# Appendix A. Pad capacitance of an interposer link inferred from its eye openings

The eye heights of a one-pole link, read with and without a two-tap transmit equaliser, determine its signal swing and its time constant. One additional resistance reading then gives the capacitance at the receiver. This appendix derives the forward relations, inverts them for a set of readings, and carries the errors of the readings through to the parameters and to the predicted bit rates.

## A.1 Model and conventions

The link is a model system defined by four premises.

1. The driver is an ideal voltage source behind a linear resistance. This resistance and that of the interposer line form one series resistance $R$.
2. The receiver pad is a constant capacitance $C$ to ground and draws no other current. It is taken to carry the whole capacitance of the link: the capacitance and inductance of the line are set to zero.
3. The source voltage, measured from the middle of its range, is $Su_n/2$ during the bit $(n-1)T<t\le nT$. Here $T$ is the bit time, $S$ is the peak-to-peak swing, and the condition $|u_n|\le1$ is the peak limit of the driver.
4. The receiver samples at the bit ends $t=nT$ without timing error. The symbols $x_n=\pm1$ may form any sequence and extend indefinitely into the past.

During bit $n$ the pad voltage $v$ obeys $\tau\,dv/dt+v=Su_n/2$, with $\tau=RC$. Define

$$
\lambda=\frac{T}{\tau},\qquad a=e^{-\lambda},\qquad y_n=\frac{2v(nT)}{S}.
$$

Over one bit the difference between pad and source voltage shrinks by the factor $a$. Hence

$$
y_n=a\,y_{n-1}+(1-a)\,u_n=(1-a)\sum_{k=0}^{\infty}a^k u_{n-k}. \tag{A1}
$$

## A.2 The forward problem

The equaliser has the taps $(1,-b)/(1+b)$ with $0\le b<1$, so that

$$
u_n=\frac{x_n-b\,x_{n-1}}{1+b}.
$$

The denominator makes $|u_n|=1$ after a change of symbol, which meets the peak limit. The setting $b=0$ is the link without equaliser. Substitution in (A1) gives $y_n=\sum_{k\ge0}h_kx_{n-k}$, with

$$
h_0=\frac{1-a}{1+b},\qquad h_k=\frac{(1-a)(a-b)\,a^{k-1}}{1+b}\quad(k\ge1). \tag{A2}
$$

The terms with $k\ge1$ are the intersymbol interference. Their magnitudes form a geometric series with the sum $|a-b|/(1+b)$. The lowest sample for $x_n=+1$ arises when each earlier symbol has the sign that makes its contribution negative, and the highest sample for $x_n=-1$ is the negative of that value. The worst-case eye height $H$ is the voltage gap between the two. The relative eye $E=H/S$ is therefore

$$
E=h_0-\sum_{k\ge1}|h_k|=
\begin{cases}
\dfrac{1-2a+b}{1+b}, & b\le a,\\[2ex]
\dfrac{1-b}{1+b}, & b\ge a.
\end{cases} \tag{A3}
$$

A negative value means that the eye is closed. Without equaliser,

$$
E_0=1-2a, \tag{A4}
$$

which vanishes at $a=1/2$, that is at $T=\tau\ln2$.

The slope $\partial E/\partial b$ is $2a/(1+b)^2$ on the first branch of (A3) and $-2/(1+b)^2$ on the second. The eye is thus largest at $b=a$. At this setting every $h_k$ with $k\ge1$ vanishes, the samples are free of intersymbol interference, and

$$
E_1=\frac{1-a}{1+a}=\tanh\frac{\lambda}{2}. \tag{A5}
$$

This is positive for every $T>0$. Because $E_1$ is the maximum over $b$, the height $H_1=SE_1$ can be found by tuning the tap for the largest eye, without prior knowledge of $\tau$.

## A.3 The data and the problem

The readings below were made up for this exercise and are rounded to whole millivolts. At each bit time, $H_0$ is the eye height with $b=0$ and $H_1$ is the height with the tap tuned for the largest eye. The tap settings are not recorded.

| $T$ (ps) | $H_0$ (mV) | $H_1$ (mV) |
|---|---|---|
| 125 | 127 | 311 |
| 160 | 262 | 387 |
| 200 | 386 | 458 |
| 320 | 596 | 615 |

The errors of the eight heights, rounding included, are taken as independent and Gaussian, with zero mean and standard deviation $\sigma$ = 2 mV. The bit times are taken as free of error. A separate direct-current reading, also made up, gives $R$ = 80 Ω with an independent error of standard deviation $\sigma_R$ = 2 Ω.

The unknowns are $S$, $\tau$ and $C$, and the shortest bit times at which the link delivers a required eye height $H_{\rm req}$ = 150 mV. Errors are propagated to first order, with coefficients evaluated at the inferred parameters. Each ± denotes one standard deviation.

## A.4 Inversion at a single bit time

The swing cancels from the ratio of the two heights. From (A4) and (A5), $E_1-E_0=2a^2/(1+a)$, so the contrast between the two readings is

$$
q\equiv1-\frac{H_0}{H_1}=\frac{2a^2}{1-a}. \tag{A6}
$$

As $a$ runs from 0 to 1/2, $q$ rises monotonically from 0 to 1. A pair of readings with $0<H_0<H_1$ therefore fixes a unique $a$ in this interval, the positive root of $2a^2+qa-q=0$:

$$
a=\frac{\sqrt{q(q+8)}-q}{4},\qquad \tau=-\frac{T}{\ln a},\qquad S=H_1\,\frac{1+a}{1-a}. \tag{A7}
$$

Small changes of the parameters change the readings by

$$
\delta H_0=E_0\,\delta S-2S\,\delta a,\qquad
\delta H_1=E_1\,\delta S-\frac{2S}{(1+a)^2}\,\delta a.
$$

The determinant of this system is $2Sa(2-a)/(1+a)^2$, which is positive. Eliminating $\delta S$ gives

$$
\delta a=\frac{(1+a)^2}{2Sa(2-a)}\,\bigl(E_0\,\delta H_1-E_1\,\delta H_0\bigr). \tag{A8}
$$

At fixed $T$, $\delta a=a\lambda\,\delta\tau/\tau$. The variances of the two independent readings add, and so

$$
\frac{\sigma_\tau}{\tau}=G\,\frac{\sigma}{S},\qquad
G=\frac{(1+a)^2\sqrt{E_0^2+E_1^2}}{2a^2(2-a)\,\lambda}. \tag{A9}
$$

The factor $G$ converts a reading error, expressed as a fraction of the swing, into a relative error of the time constant. Applied row by row, (A6), (A7) and (A9) give the following values.

| $T$ (ps) | $q$ | $a$ | $S$ (mV) | $G$ | $\tau$ (ps) |
|---|---|---|---|---|---|
| 125 | 0.592 | 0.416 | 754 | 1.86 | 142.4 ± 0.7 |
| 160 | 0.323 | 0.329 | 767 | 2.68 | 144.0 ± 1.0 |
| 200 | 0.157 | 0.244 | 753 | 4.17 | 141.7 ± 1.6 |
| 320 | 0.0309 | 0.117 | 778 | 12.4 | 149.0 ± 4.8 |

The widest eyes give the least precise time constant: $G$ in the last row is 6.7 times its value in the first. For small $a$ the two heights differ by a term of order $a^2$, and (A9) approaches $G=e^{2\lambda}/(2\sqrt2\,\lambda)$, which grows without bound as the bit time increases.

Equation (A8) also fixes the sign of the error caused by a mistuned tap. A setting on either side of $b=a$ lowers $H_1$. With $E_0>0$, this lowers the inferred $a$ and hence the inferred $\tau$.

## A.5 Joint inversion of all readings

One swing and one time constant must account for all eight heights. Label the readings by $i$, and let $e_i(\tau)$ be the relative eye, (A4) or (A5), that belongs to reading $H_i$. Its logarithmic sensitivity $g_i=\tau\,de_i/d\tau$ is

$$
g_i=-2a\lambda\quad\text{without equaliser},\qquad
g_i=-\frac{2a\lambda}{(1+a)^2}\quad\text{with equaliser}.
$$

For the stated errors, the likelihood is largest where

$$
\chi^2=\frac{1}{\sigma^2}\sum_i\bigl(H_i-Se_i\bigr)^2
$$

is smallest. Introduce the sums

$$
P=\sum_ie_i^2,\qquad Q=\sum_ie_ig_i,\qquad W=\sum_ig_i^2,\qquad \Delta=PW-Q^2.
$$

Setting the derivatives of $\chi^2$ with respect to $S$ and $\tau$ to zero gives

$$
S=\frac1P\sum_iH_ie_i,\qquad P\sum_iH_ig_i=Q\sum_iH_ie_i. \tag{A10}
$$

The second equation contains $\tau$ as its single unknown and is solved numerically. The first then gives $S$.

Let $p_S=\delta S/S$ and $p_\tau=\delta\tau/\tau$ be the relative errors that reading errors $\delta H_i$ produce. The model heights change by $S(e_ip_S+g_ip_\tau)$, and the linearised minimum conditions are

$$
Pp_S+Qp_\tau=\frac1S\sum_ie_i\,\delta H_i,\qquad
Qp_S+Wp_\tau=\frac1S\sum_ig_i\,\delta H_i.
$$

The vectors $(e_i)$ and $(g_i)$ are not proportional, since the determinant found in Section A.4 is nonzero for each pair. The Cauchy–Schwarz inequality then gives $\Delta>0$, and the solution is

$$
p_S=\sum_i\frac{We_i-Qg_i}{S\Delta}\,\delta H_i,\qquad
p_\tau=\sum_i\frac{Pg_i-Qe_i}{S\Delta}\,\delta H_i. \tag{A11}
$$

Averaging the squares and the product of these expressions, with $\langle\delta H_i\,\delta H_j\rangle=\sigma^2\delta_{ij}$, yields the relative standard deviations $s_S$ and $s_\tau$ and the correlation coefficient $\rho$:

$$
s_S=\frac{\sigma}{S}\sqrt{\frac W\Delta},\qquad
s_\tau=\frac{\sigma}{S}\sqrt{\frac P\Delta},\qquad
\rho=-\frac{Q}{\sqrt{PW}}. \tag{A12}
$$

At the solution of (A10) the sums are $P$ = 2.47, $Q$ = −2.04 and $W$ = 2.42. The inferred parameters are

- $S$ = (759.5 ± 2.3) mV,
- $\tau$ = (142.92 ± 0.44) ps,

with $\rho$ = 0.84. The correlation is positive because a larger swing raises every eye while a longer time constant lowers every eye, so that the two changes partly compensate.

The joint error of $\tau$ is smaller than that of any single row, and each row's estimate lies within two of its own standard deviations of the joint value. The minimum of $\chi^2$ is 4.0. With eight readings and two parameters, the linearised problem has six degrees of freedom, for which $\chi^2$ has mean 6 and standard deviation $\sqrt{12}$. The value found lies within one standard deviation of that mean.

The eye height is plotted against the bit time from (A4) and (A5) with $S$ = 759.5 mV and $\tau$ = 142.9 ps, together with the eight readings; a closed eye is drawn as zero. The two curves approach each other at long bit times, whereas at short ones the unequalised eye closes at $\tau\ln2$ and the equalised eye stays open. They cross the required height of 150 mV at $T_0$ = 130.5 ps without equaliser and $T_1$ = 57.2 ps with it, the shortest bit times derived in Section A.7.

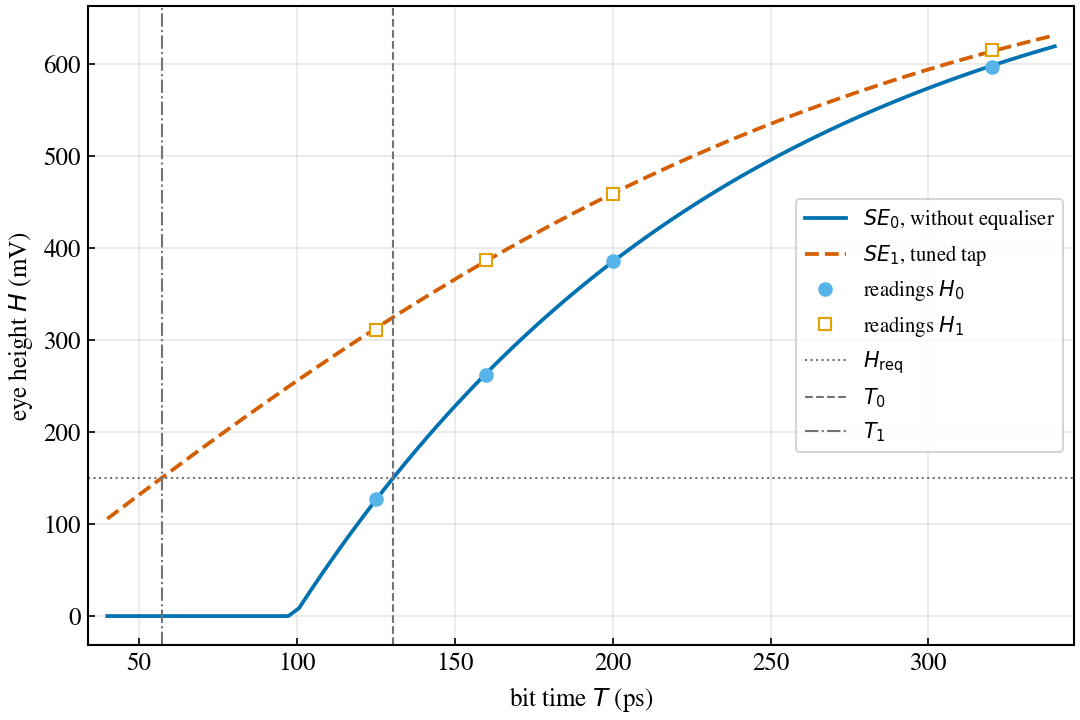

## A.6 Errors common to all readings

Equation (A11) applies to correlated errors as well. A common gain error $\epsilon$ has $\delta H_i=\epsilon Se_i$ and gives $p_S=\epsilon$ and $p_\tau=0$. A common gain error therefore does not enter the time constant.

If instead every height is read too low by the same amount $d$, then $\delta H_i=-d$ and

$$
p_S=-\frac{d}{S\Delta}\Bigl(W\sum_ie_i-Q\sum_ig_i\Bigr),\qquad
p_\tau=-\frac{d}{S\Delta}\Bigl(P\sum_ig_i-Q\sum_ie_i\Bigr). \tag{A13}
$$

An assumed offset $d$ = 5 mV lowers the inferred swing by 0.50 % and raises the inferred time constant by 0.73 %. The latter shift is more than twice the random error $s_\tau$ = 0.31 %. Repeating each reading $N$ times with independent random errors multiplies every sum over $i$ by $N$. This divides $s_S$ and $s_\tau$ by $\sqrt N$ but leaves (A13) unchanged.

## A.7 Pad capacitance and attainable bit rate

The eye heights depend on $R$ and $C$ through their product, so the resistance reading is needed to separate them:

$$
C=\frac{\tau}{R},\qquad
\Bigl(\frac{\sigma_C}{C}\Bigr)^2=s_\tau^2+\Bigl(\frac{\sigma_R}{R}\Bigr)^2. \tag{A14}
$$

The pad capacitance of the model link is $C$ = (1.787 ± 0.045) pF. The resistance reading contributes 98.5 % of its variance.

The timing predictions follow from $S$ and $\tau$ and are independent of the resistance reading. The unequalised eye closes at $\tau\ln2$ = (99.1 ± 0.3) ps. For the required height, put $m=H_{\rm req}/S$, with $0<m<1$. Solving $E_0=m$ and $E_1=m$ gives the shortest bit times $T_j=\tau\Lambda_j$, where $j=0$ denotes the link without equaliser and $j=1$ the link with it:

$$
\Lambda_0=\ln\frac{2}{1-m},\qquad \Lambda_1=\ln\frac{1+m}{1-m}. \tag{A15}
$$

Since $\delta m=-mp_S$, the relative error of each bit time is

$$
\frac{\delta T_j}{T_j}=p_\tau-K_jp_S,\qquad
K_0=\frac{m}{(1-m)\Lambda_0},\qquad K_1=\frac{2m}{(1-m^2)\Lambda_1}, \tag{A16}
$$

with variance $s_\tau^2+K_j^2s_S^2-2\rho K_js_Ss_\tau$. For $m$ = 0.198 the results are:

- without equaliser, $T_0$ = (130.51 ± 0.32) ps, a rate of 7.66 Gbit/s;
- with equaliser, $T_1$ = (57.21 ± 0.10) ps, a rate of 17.5 Gbit/s, at the tap setting $b=e^{-\Lambda_1}$ = 0.670.

The relative random error of $T_1$ is 0.18 %, smaller than that of $\tau$, because the positively correlated errors of swing and time constant partly cancel in (A16). The offset of Section A.6 moves the two parameters in opposite directions, so its contributions add and lengthen the predicted $T_1$ by 1.2 %.

A tap computed from the inferred time constant misses the optimum by $b-a=a\lambda p_\tau$. The two slopes of (A3) turn this into a loss of eye height relative to $SE_1$:

$$
H_{\rm loss}=\frac{2Sa\lambda\,|p_\tau|}{(1+a)^2}\times
\begin{cases}
1, & p_\tau>0,\\
a, & p_\tau<0.
\end{cases} \tag{A17}
$$

At the bit time $T_1$, overestimating $\tau$ by one standard deviation costs 0.45 mV of eye height, and underestimating it by the same amount costs 0.30 mV.